# Rate and instability of a concentration wave in a bcc alloy

I want the rate at which a small concentration wave grows or decays in a disordered binary alloy when atoms move by jumps on a lattice. The case I carry through is a copper–zinc metal line, whose interior I model as an unbounded bcc crystal, with the ordering wave $\mathbf k_0=(100)$ in units of $2\pi/a$.

## Premises and conventions

**Lattice.** The sites $\mathbf r$ form a bcc Bravais lattice with cubic edge $a$. Each site holds Cu or Zn. I write $n(\mathbf r,t)$ for the probability that site $\mathbf r$ holds Zn, and $c$ for its mean, with $0<c<1$. The number of Zn atoms is conserved.

**Energy.** Atoms interact in pairs, with energies $v_{ZZ}$, $v_{CC}$ and $v_{CZ}$ that depend on the separation $\boldsymbol\rho$. I treat occupancies of different sites as uncorrelated. The mean energy is then

$$
\tfrac12\sum_{\mathbf r\ne\mathbf r'}\big[v_{ZZ}\,nn'+v_{CC}(1-n)(1-n')+v_{CZ}\{n(1-n')+(1-n)n'\}\big],
$$

where $n=n(\mathbf r)$ and $n'=n(\mathbf r')$. The coefficient of $nn'$ is

$$
V(\boldsymbol\rho)=v_{ZZ}+v_{CC}-2v_{CZ}.
$$

The terms linear in $n$ have the same coefficient at every site, so they add up to a multiple of the conserved $\sum n$. I drop them together with the constant. Adding the ideal mixing entropy gives the mean-field free energy

$$
F=\tfrac12\sum_{\mathbf r,\mathbf r'}V(\mathbf r-\mathbf r')\,n(\mathbf r)n(\mathbf r')+k_BT\sum_{\mathbf r}\big[n\ln n+(1-n)\ln(1-n)\big]. \tag{1}
$$

Here $V(\mathbf 0)=0$. I take $V$ to be of finite range, to have the point symmetry of the lattice (so $V(-\boldsymbol\rho)=V(\boldsymbol\rho)$), and to be independent of $T$ and $c$.

**Kinetics.** Zn and Cu exchange between nearest neighbours, which are separated by the eight vectors $\boldsymbol\delta=(\pm a/2,\pm a/2,\pm a/2)$. With $\mu(\mathbf r)=\partial F/\partial n(\mathbf r)$, the net Zn current from $\mathbf r$ to $\mathbf r+\boldsymbol\delta$ is $M[\mu(\mathbf r)-\mu(\mathbf r+\boldsymbol\delta)]$, with $M>0$. Balancing the currents at a site gives the lattice Onsager equation

$$
\frac{\partial n(\mathbf r)}{\partial t}=\sum_{\boldsymbol\delta}M\,[\mu(\mathbf r+\boldsymbol\delta)-\mu(\mathbf r)]. \tag{2}
$$

Whatever leaves one site on a bond arrives at the other, so (2) conserves Zn.

**Meaning of the jump rate.** I define $\Gamma$ by

$$
M=\frac{c(1-c)\,\Gamma}{k_BT}. \tag{3}
$$

The ideal solution, $V=0$, shows what $\Gamma$ means. Let every neighbouring pair swap its atoms at rate $\Gamma$. The net Zn current on a bond is

$$
\Gamma\,[n(1-n')-n'(1-n)]=\Gamma(n-n').
$$

For small deviations from $c$, the ideal chemical potential gives $\mu-\mu'=k_BT(n-n')/[c(1-c)]$. The Onsager current $M(\mu-\mu')$ therefore equals $\Gamma(n-n')$ when (3) holds. With interactions present, (3) remains the definition of $\Gamma$.

## Linearising

In the first term of (1), the site $\mathbf r$ appears once in each factor. The two contributions are equal because $V$ is even, and they cancel the factor $\tfrac12$:

$$
\mu(\mathbf r)=\sum_{\mathbf r'}V(\mathbf r-\mathbf r')\,n(\mathbf r')+k_BT\ln\frac{n(\mathbf r)}{1-n(\mathbf r)}.
$$

Now I set $n(\mathbf r)=c+\delta n(\mathbf r)$ with $|\delta n|\ll c$ and $|\delta n|\ll 1-c$. Since

$$
\frac{d}{dn}\ln\frac{n}{1-n}=\frac1n+\frac1{1-n}=\frac1{n(1-n)},
$$

the first-order change in chemical potential is

$$
\delta\mu(\mathbf r)=\sum_{\mathbf r'}V(\mathbf r-\mathbf r')\,\delta n(\mathbf r')+\frac{k_BT}{c(1-c)}\,\delta n(\mathbf r). \tag{4}
$$

In the uniform state all differences of $\mu$ vanish. A dependence of $M$ on the local composition would multiply a difference that is already of first order, and so would enter at second order. I can therefore keep $M$ at its value for composition $c$.

## One wave at a time

The linear equation has the same coefficients at every site, so plane waves decouple. I insert $\delta n(\mathbf r)=Q(t)\,e^{i\mathbf k\cdot\mathbf r}$; a real profile follows by adding the complex conjugate.

For the interaction sum I put $\mathbf r'=\mathbf r-\boldsymbol\rho$:

$$
\sum_{\mathbf r'}V(\mathbf r-\mathbf r')e^{i\mathbf k\cdot\mathbf r'}=\hat V(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r},\qquad
\hat V(\mathbf k)=\sum_{\boldsymbol\rho}V(\boldsymbol\rho)\cos\mathbf k\cdot\boldsymbol\rho .
$$

The sine part cancels between $\boldsymbol\rho$ and $-\boldsymbol\rho$. For the jump sum, the same pairing gives

$$
\sum_{\boldsymbol\delta}\big(e^{i\mathbf k\cdot\boldsymbol\delta}-1\big)=-\sum_{\boldsymbol\delta}(1-\cos\mathbf k\cdot\boldsymbol\delta).
$$

Putting both into (2) and using (3),

$$
\frac{dQ}{dt}=-\frac{c(1-c)\Gamma}{k_BT}\sum_{\boldsymbol\delta}(1-\cos\mathbf k\cdot\boldsymbol\delta)\left[\hat V(\mathbf k)+\frac{k_BT}{c(1-c)}\right]Q .
$$

Multiplying the prefactor into the bracket gives $dQ/dt=R(\mathbf k)Q$, so that $Q(t)=Q(0)e^{R(\mathbf k)t}$ with

$$
\boxed{R(\mathbf k)=-\Lambda(\mathbf k)\left[1+\frac{c(1-c)\hat V(\mathbf k)}{k_BT}\right],\qquad \Lambda(\mathbf k)=\Gamma\sum_{\boldsymbol\delta}(1-\cos\mathbf k\cdot\boldsymbol\delta)} \tag{5}
$$

For the eight bcc jumps, the sum over signs factorises:

$$
\Lambda(\mathbf k)=8\Gamma\,(1-XYZ),\qquad X=\cos\frac{k_xa}{2},\quad Y=\cos\frac{k_ya}{2},\quad Z=\cos\frac{k_za}{2}. \tag{6}
$$

Each cosine lies between $-1$ and $1$, so $0\le\Lambda\le16\Gamma$. The value $\Lambda=0$ needs $XYZ=1$. Then $\mathbf k=(2\pi/a)(h,k,l)$ with integers whose sum is even, which is a reciprocal lattice vector of bcc. Every other wave has $\Lambda>0$.

## Where the disordered state becomes unstable

For $\Lambda>0$, the sign of $R$ is opposite to that of the bracket in (5). A wave grows when

$$
k_BT<-c(1-c)\hat V(\mathbf k).
$$

On cooling at fixed $c$, this is first met where $\hat V$ is lowest:

$$
\boxed{k_BT_0=-c(1-c)\min_{\mathbf k}\hat V(\mathbf k)} \tag{7}
$$

Three points complete the argument.

1. The minimum exists, because $\hat V$ is a finite sum of cosines and hence continuous and periodic.
2. The minimum is negative unless $V$ vanishes altogether. The average of $\cos\mathbf k\cdot\boldsymbol\rho$ over the Brillouin zone is zero for $\boldsymbol\rho\neq\mathbf 0$, and $V(\mathbf 0)=0$, so $\hat V$ has zero average. A continuous function with zero average that is not identically zero takes negative values. Hence $T_0>0$.
3. If the minimum lies at $\mathbf k=\mathbf 0$, that wave itself has $\Lambda=0$. For $T<T_0$ continuity still makes the bracket negative at nearby $\mathbf k\ne\mathbf 0$, and those waves grow.

For $T\ge T_0$ the bracket is nonnegative for all $\mathbf k$, so no wave grows.

## What symmetry fixes

Let $g$ be an operation of the cubic point group. Then $\hat V(g\mathbf k)=\hat V(\mathbf k)$, and differentiation gives $\nabla\hat V(g\mathbf k)=g\nabla\hat V(\mathbf k)$. If $g\mathbf k_0$ differs from $\mathbf k_0$ by a reciprocal lattice vector, periodicity turns this into

$$
\nabla\hat V(\mathbf k_0)=g\,\nabla\hat V(\mathbf k_0).
$$

When the operations of this kind leave no nonzero vector fixed, the gradient must vanish. This is what makes $\mathbf k_0$ a special point: **symmetry forces a stationary point**. Whether it is an extremum depends on the second derivatives.

**The point (100).** The cubic operations send $(100)$ to $(\pm1,0,0)$, $(0,\pm1,0)$ and $(0,0,\pm1)$. Each differs from $(100)$ by integers with an even sum, a reciprocal lattice vector. The whole cubic group therefore applies, and it includes inversion, so the gradient vanishes. The matrix of second derivatives must be invariant under the same group. Reversing one axis removes its off-diagonal elements, and the threefold rotations make its diagonal elements equal. It is thus a multiple of the unit matrix. If that multiple is nonzero, $(100)$ is a local minimum or maximum and cannot be a saddle.

**The point $(\tfrac12\tfrac12 0)$.** Inversion shifts this point by $(110)$, a reciprocal lattice vector, so it is stationary too. With a nearest-neighbour interaction $V_1\neq0$ alone, $\hat V=8V_1XYZ$. At a small displacement $\mathbf q$ from the point,

$$
\hat V\approx 2V_1a^2q_xq_y ,
$$

which takes both signs. This special point is a saddle.

## The absolute minimum for two shells

I now let $V_1>0$ act between nearest neighbours and $V_2$ between the six second neighbours at distance $a$. Then

$$
\hat V(\mathbf k)=8V_1XYZ+2V_2(\cos k_xa+\cos k_ya+\cos k_za). \tag{8}
$$

At $\mathbf k_0=(2\pi/a)(1,0,0)$ I have $X=-1$ and $Y=Z=1$, so

$$
\hat V(\mathbf k_0)=-8V_1+6V_2 . \tag{9}
$$

To find when this is the lowest value, I use $\cos k_xa=2X^2-1$ and its partners:

$$
\hat V=8V_1XYZ+4V_2(X^2+Y^2+Z^2)-6V_2 .
$$

*Case $V_2\le0$.* The first term is at least $-8V_1$ and the second at least $12V_2$. Both bounds are reached at $\mathbf k_0$, so it is an absolute minimum.

*Case $V_2>0$.* I set $u=|XYZ|^{1/3}$, with $0\le u\le1$. The inequality of arithmetic and geometric means gives $X^2+Y^2+Z^2\ge3u^2$, and $XYZ\ge-u^3$. Subtracting (9),

$$
\hat V(\mathbf k)-\hat V(\mathbf k_0)\ge(1-u)\big[8V_1(1+u+u^2)-12V_2(1+u)\big].
$$

If $V_2\le\tfrac23V_1$, the square bracket is at least $8V_1u^2\ge0$, and $\mathbf k_0$ is an absolute minimum. If $V_2>\tfrac23V_1$, the point $(\tfrac12\tfrac12\tfrac12)$ with $X=Y=Z=0$ has $\hat V=-6V_2$, which lies below (9).

The condition for $(100)$ is therefore $V_2\le\tfrac23V_1$. The expansion about $\mathbf k_0$,

$$
\hat V(\mathbf k_0+\mathbf q)\approx\hat V(\mathbf k_0)+a^2(V_1-V_2)q^2,
$$

confirms the isotropic second derivative. It also shows that $(100)$ stays a local minimum up to $V_2<V_1$, beyond the range in which it is the absolute one.

Under $V_2\le\tfrac23V_1$, equations (7) and (9) give

$$
k_BT_0=c(1-c)(8V_1-6V_2). \tag{10}
$$

At $\mathbf k_0$, (6) gives $\Lambda=16\Gamma$, and (5) becomes

$$
\boxed{R(\mathbf k_0)=16\,\Gamma\left(\frac{T_0}{T}-1\right)} \tag{11}
$$

Below $T_0$ no wave grows faster: $\Lambda$ has its largest value at $\mathbf k_0$, and $\hat V$ its lowest.

**Direct check on two sublattices.** The factor $e^{i\mathbf k_0\cdot\mathbf r}$ is $+1$ on cube corners and $-1$ on cube centres. The wave is therefore $n=c+\eta$ on corners and $n=c-\eta$ on centres. All eight nearest neighbours of a site lie on the other sublattice, and all six second neighbours on its own. From (4),

$$
\delta\mu_{\rm corner}-\delta\mu_{\rm centre}=2\eta\left[-8V_1+6V_2+\frac{k_BT}{c(1-c)}\right].
$$

Equation (2) gives $\dot\eta=-8M(\delta\mu_{\rm corner}-\delta\mu_{\rm centre})$. With (3) the prefactor is $16\Gamma c(1-c)/k_BT$, and (11) follows again.

## Long waves: the Cahn–Hilliard rate

For $ka\ll1$, expanding (6) and (8) gives

$$
\Lambda\approx\Gamma a^2k^2,\qquad \hat V(\mathbf k)\approx\hat V(\mathbf 0)+\kappa k^2,
$$

with $\hat V(\mathbf 0)=8V_1+6V_2$ and $\kappa=-a^2(V_1+V_2)$. Inserted in (5),

$$
R\approx-\Gamma a^2k^2\left[1+\frac{c(1-c)\big(\hat V(\mathbf 0)+\kappa k^2\big)}{k_BT}\right]. \tag{12}
$$

For the continuum theory I take the free energy per site $f_0(n)+\tfrac12\kappa|\nabla n|^2$, where

$$
f_0(n)=\tfrac12\hat V(\mathbf 0)n^2+k_BT[n\ln n+(1-n)\ln(1-n)].
$$

Its chemical potential is $\mu=f_0'(n)-\kappa\nabla^2n$. The jump sum in (2) becomes $Ma^2\nabla^2\mu$, because $\tfrac12\sum_{\boldsymbol\delta}\delta_x^2=a^2$ and the mixed terms cancel. Linearising gives the Cahn–Hilliard rate

$$
R_{CH}=-Ma^2k^2\,[f_0''(c)+\kappa k^2],\qquad f_0''(c)=\hat V(\mathbf 0)+\frac{k_BT}{c(1-c)} ,
$$

and with (3) this is (12).

The order of the expansion needs care. Let $A=1+c(1-c)\hat V(\mathbf 0)/k_BT$. The next term of $\Lambda$ is of order $k^4$ and multiplies $A$. If $A$ is fixed and nonzero, (12) is therefore controlled to order $k^2$. If $A$ is itself of order $(ka)^2$, as close to the long-wave spinodal, both terms of (12) are of order $k^4$ and the omitted ones of order $k^6$.

For $V_1+V_2>0$ the coefficient $\kappa$ is negative, and $R_{CH}$ turns positive once $k^2>f_0''/|\kappa|$. Above $T_0$ the lattice rate (5) is positive for no wave, so this growth comes from using the expansion outside its premise $ka\ll1$. The ordering wave needs (5).

## Numbers for the copper–zinc model

I take composition $c=$ 0.5 and temperature 700 K. The energies and the jump rate are assumed parameters of the model: $V_1=$ 30 meV, $V_2=$ −5 meV and $\Gamma=$ 100 s⁻¹. They satisfy $V_2\le\tfrac23V_1$, so $(100)$ is the wave that becomes unstable first.

| Quantity | From | Value |
|---|---|---|
| $\hat V(\mathbf k_0)$ | (9) | −270 meV |
| $T_0$ | (10) | 783 K |
| $\Lambda(\mathbf k_0)$ | (6) | 1600 s⁻¹ |
| $R(\mathbf k_0)$ | (11) | 190 s⁻¹ |

The model alloy is below its $T_0$, and the ordering wave grows by a factor $e$ in 5.25 ms. An amplitude of 0.001 reaches 0.01 after 12.1 ms, while it is still small compared with $c$.

A long wave along $[100]$ with a period of 20 cubic edges behaves in the opposite way. Equation (5) gives it the rate −18.3 s⁻¹, and the Cahn–Hilliard form (12) gives −18.4 s⁻¹. At the same temperature the model alloy thus smooths out this long-wave variation in composition while its two sublattices order.

The wave vector runs along $[100]$ from $\mathbf k=\mathbf 0$ to the ordering wave $\mathbf k_0$, and the curves show the lattice rate (5) at 700 K, at $T_0$ and at 900 K, with $c=$ 0.5, $V_1=$ 30 meV, $V_2=$ −5 meV and $\Gamma=$ 100 s⁻¹ held fixed. At 700 K the rate is positive only in a range next to $\mathbf k_0$, while longer waves on this line decay. At $T_0$ the rate at $\mathbf k_0$ just reaches zero, and at 900 K it is negative there too.

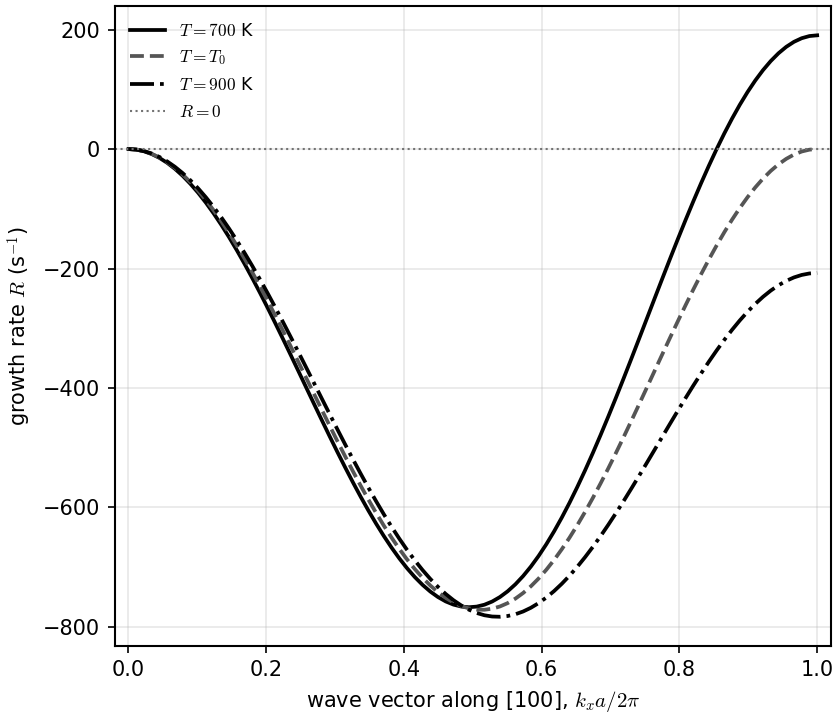

